\textbf{Question: How strongly does the 282 nm clock line of Hg$^+$ respond to a change of $\alpha$?}

The clock line has a vacuum wavelength of 282 nm, and I treat it as the one-electron jump $5d_{5/2}\to 6s_{1/2}$ in
\[
5d^{10}6s\ {}^2S_{1/2}\ \longrightarrow\ 5d^{9}6s^2\ {}^2D_{5/2}.
\]
My data are:
\begin{itemize}
\item nuclear charge number $Z=80$; charge number seen by an electron outside the remaining ion, $Z_a=2$;
\item an assumed binding energy $I_s=20$ eV of a $6s$ electron in the upper state, relative to the core $5d^96s$;
\item an assumed many-body parameter $C=0.6$ for both orbitals.
\end{itemize}

(a) What are $q$ and $K=2q/\omega_0$ in this model?

(b) I was given $K=-3$ as the target. If $6s$ keeps its $C$, which value $C_d$ must $5d_{5/2}$ have to reach it?

\bigskip
\textbf{Answer}

\textbf{Conventions.} I write $\omega$ and $q$ as energies, with $\hbar$ absorbed. The Hartree energy $E_h$ is held fixed while $\alpha$ varies about its present value $\alpha_0$. With $x=(\alpha/\alpha_0)^2$,
\begin{equation}
\omega=\omega_0+q(x-1),\qquad q=\left.\frac{d\omega}{dx}\right|_{x=1}.
\end{equation}
Since $dx=2\,d\alpha/\alpha_0$ at $x=1$,
\begin{equation}
\frac{d\omega}{\omega_0}=K\,\frac{d\alpha}{\alpha_0},\qquad K=\frac{2q}{\omega_0}.
\end{equation}

\textbf{Shift of one level.} Outside the core the electron moves in the Coulomb field of charge $Z_a$, so its energy is
\begin{equation}
E=-I=-\frac{Z_a^2E_h}{2\nu^2},\qquad \nu=n-\delta .
\end{equation}
I take the quantum defect $\delta$ to be independent of energy. Its relativistic part can be read from the Dirac levels of a bare nucleus. With $k=j+1/2$ and rest energy included,
\begin{equation}
W=\frac{mc^2}{\sqrt{1+(Z\alpha)^2/(n-\Delta)^2}},\qquad \Delta=k-\sqrt{k^2-(Z\alpha)^2}.
\end{equation}
For large $n$ the binding energy $mc^2-W$ tends to $mc^2(Z\alpha)^2/[2(n-\Delta)^2]$, so $\Delta$ acts as a quantum defect. To leading order in $(Z\alpha)^2$ it is $(Z\alpha)^2/(2k)$.

The model assumes that a valence electron acquires this same defect near the unscreened nucleus. Relativity also changes the core and hence its screening. The model describes this by a further defect $-C(Z\alpha)^2/2$. Together,
\begin{equation}
\Delta_{\rm rel}=\frac{(Z\alpha_0)^2x}{2}\left[\frac{1}{j+1/2}-C\right].
\end{equation}
A larger defect lowers $\nu$, and $dE/d\nu=2I/\nu$. The coefficient of the level is therefore
\begin{equation}
q_{\rm level}=-\frac{2I}{\nu}\frac{d\Delta_{\rm rel}}{dx}
=-\frac{I(Z\alpha_0)^2}{\nu}\left[\frac{1}{j+1/2}-C\right].
\end{equation}

\textbf{From levels to the line.} Measure both states from the same core $5d^96s$ plus a free electron at rest. The lower state then lies at $-I_d$ and the upper one at $-I_s$. The core energy cancels in the difference:
\begin{equation}
\omega_0=I_d-I_s,\qquad q=q_s-q_d .
\end{equation}

\textbf{(a) Numbers.} The transition energy is
\begin{equation}
\omega_0=\frac{hc}{\lambda}=4.40\ \mathrm{eV},
\end{equation}
which gives $I_d=20\ \mathrm{eV}+4.40\ \mathrm{eV}=24.4\ \mathrm{eV}$. From $\nu=Z_a\sqrt{E_h/(2I)}$ follow $\nu_s=1.65$ and $\nu_d=1.49$. With $(Z\alpha_0)^2=0.341$,
\begin{align}
q_s&=-\frac{(20\ \mathrm{eV})(0.341)}{1.65}\,(1-0.6)=-1.65\ \mathrm{eV},\\
q_d&=-\frac{(24.4\ \mathrm{eV})(0.341)}{1.49}\left(\frac13-0.6\right)=1.48\ \mathrm{eV}.
\end{align}
As $\alpha$ grows, the $6s$ level sinks and the $5d_{5/2}$ level rises. Both movements reduce the transition energy:
\begin{align}
q&=(-1.65\ \mathrm{eV})-(1.48\ \mathrm{eV})=-3.14\ \mathrm{eV},\\
K&=\frac{2(-3.14\ \mathrm{eV})}{4.40\ \mathrm{eV}}=-1.43.
\end{align}
The model with a common $C$ thus gives the sign of the target and about half its magnitude.

\textbf{(b) Reaching the target.} The value $K=-3$ requires
\begin{equation}
q=\frac{K\omega_0}{2}=\frac{(-3)(4.40\ \mathrm{eV})}{2}=-6.59\ \mathrm{eV}.
\end{equation}
With $q_s$ unchanged, the $5d_{5/2}$ level must supply
\begin{equation}
q_d=q_s-q=4.94\ \mathrm{eV}.
\end{equation}
Solving the level formula for its many-body parameter gives
\begin{equation}
C_d=\frac13+\frac{q_d\,\nu_d}{I_d(Z\alpha_0)^2}
=\frac13+\frac{(4.94\ \mathrm{eV})(1.49)}{(24.4\ \mathrm{eV})(0.341)}=1.22.
\end{equation}

\textbf{Result.} For the assumed $I_s$, a common $C=0.6$ gives $q=-3.14$ eV and $K=-1.43$. The target $K=-3$ corresponds to $q=-6.59$ eV and, in this model, needs $C_d=1.22$ for the $5d_{5/2}$ electron.

Could the target also be reached by raising $C$ for both orbitals together? The plot shows $K$ against $C_d$ for $I_s=20$ eV, once with the $6s$ parameter held at 0.6 and once with it equal to $C_d$. The first line meets the target at $C_d=1.22$, while the line for a common $C$ falls much more slowly and does not reach it in the plotted range, because the $6s$ shift then offsets most of the change in the $5d_{5/2}$ shift.

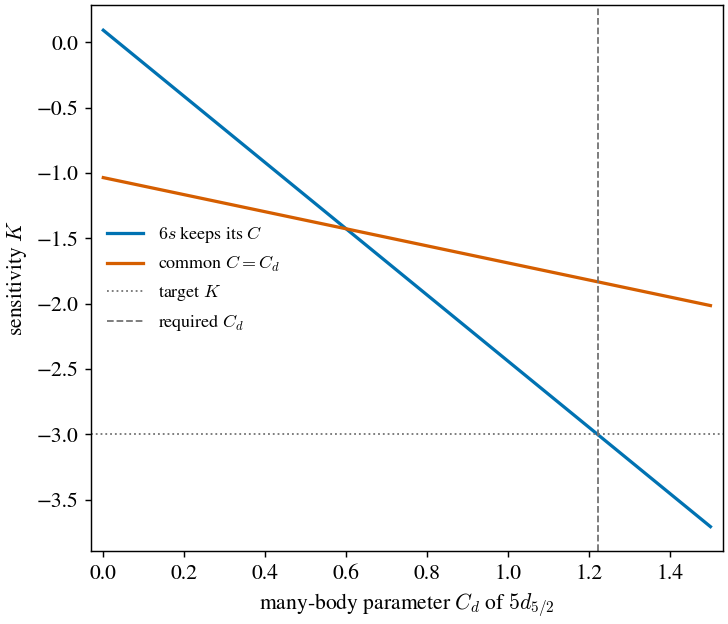

